# Two limits that meet in a corner

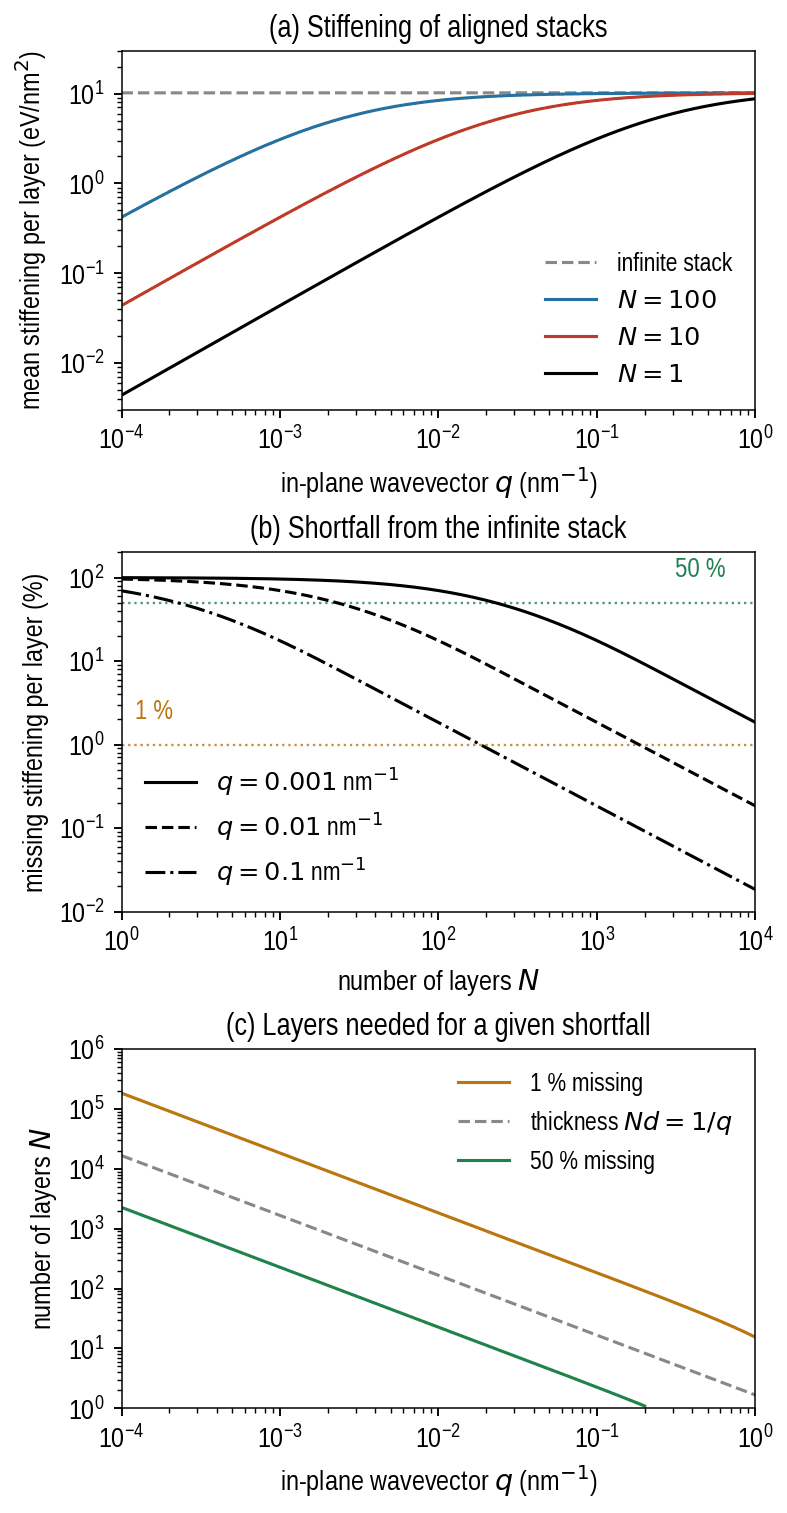

We have a pile of identical insulating sheets, and a longitudinal sound wave runs in their plane. The sheets are piezoelectric, so the strain polarizes them, the polarization makes an electric field, and the field stiffens the wave. The curves show this field contribution alone, from an electrostatic layer model with rough values for MoS₂. All layers point the same way, as in the 3R form. In the common 2H form neighbours are reversed and the bulk effect cancels.

The algebra says that for this stack the limits $q\to0$ and $N\to\infty$ cannot be interchanged, where $q$ is the in-plane wavevector and $N$ the number of layers. I want you to see that sentence as a place on the screen.

Start in panel (a), at the left edge. Go up from black to red to blue. Each step is one decade in height, and each step is also a factor of ten in layers. The field of a layer reaches a distance of about $1/q$ above and below it, which here is 10 micrometres. Even a hundred layers are thin on that scale, so every layer feels the full field of all the others.

Now follow any one coloured curve to the left. It falls towards zero. Then stay at one wavevector and climb through the colours instead. You approach the grey dashed line, which is flat. These are the two limits, and they give two answers.

Panel (c) shows what lies between them. Put your finger at $q=10^{-2}$ nm⁻¹, $N=100$, between the green and grey lines. Move left: you cross green, and from there on more than half of the bulk stiffening is missing. Move up instead: you cross grey, then orange, and less than one per cent is missing.

Both limits together mean the far upper left, beyond the corner of the panel. What do you find there? It depends on your road. Walk up along the green line: $q$ shrinks, $N$ grows, and exactly half is missing all the way. Choose another line parallel to it and you keep another fraction. The product $Nq$ decides, and by choosing it you can arrive with any fraction between nothing and the full bulk value.

## Why half comes early

The grey line in (c) marks the stack whose thickness equals $1/q$; the layer spacing is $d=0.6$ nm. Measure the vertical distance from green up to grey. It is a little less than one decade, a factor of about seven. Where does the seven come from?

The layers also polarize in response to the field, and this weakens it. For one sheet the response is measured by a screening length $r_0$, here 4 nm. In a thin stack the fields add, so the stiffening per layer goes as

$$K_N\propto\frac{Nq}{1+Nr_0q}.$$

It bends over near $Nr_0q=1$. The thickness is then $Nd=(d/r_0)/q$, smaller than $1/q$ by the factor $r_0/d=4/0.6\approx6.7$. That is your gap between green and grey, near enough for a formula that treats the stack as thin.

So the early levelling is the work of the sheets' own polarizability. Adding a layer adds a source of field, but it also adds something that screens.

Now take the stack that is exactly as thick as $1/q$. At $q=0.01$ nm⁻¹ it has about 170 layers. Find that $N$ on the dashed curve in panel (b) and read how much is still missing. Keep your number in mind, because getting rid of that remainder is the expensive part.

## Why the last per cent comes late

Look at the right-hand parts of the curves in (b). They become straight, and one decade in $N$ brings one decade in shortfall. Let us turn the percentages into layers.

Take the dash-dotted curve. At $N=100$ it lies just under 2 %, which is the stiffening of just under two layers. At $N=1000$ it lies just under 0.2 %: again just under two layers. We made the stack ten times thicker and the total loss did not change.

A loss that ignores the thickness belongs to the surfaces. Layers near the top and bottom lack neighbours on one side, so their field is incomplete. Once the stack is thick enough, each new layer only extends a finished interior.

How deep is the incomplete region? It must scale with the reach of the field, $1/q$. Test it on the solid curve, whose wavevector is a hundred times smaller. At the right edge, $N=10^4$, it too lies just under 2 %, and that is now just under 200 layers. A hundred times the reach, a hundred times the loss.

This lets us predict something that panel (b) does not reach. To dilute a loss of just under 200 layers to 1 %, we need just under 20,000 layers. Go to panel (c), find $q=10^{-3}$ nm⁻¹, and climb to the orange line. There it is: a stack more than ten micrometres thick, built from sheets 0.6 nm apart, before its average layer is within one per cent of the bulk.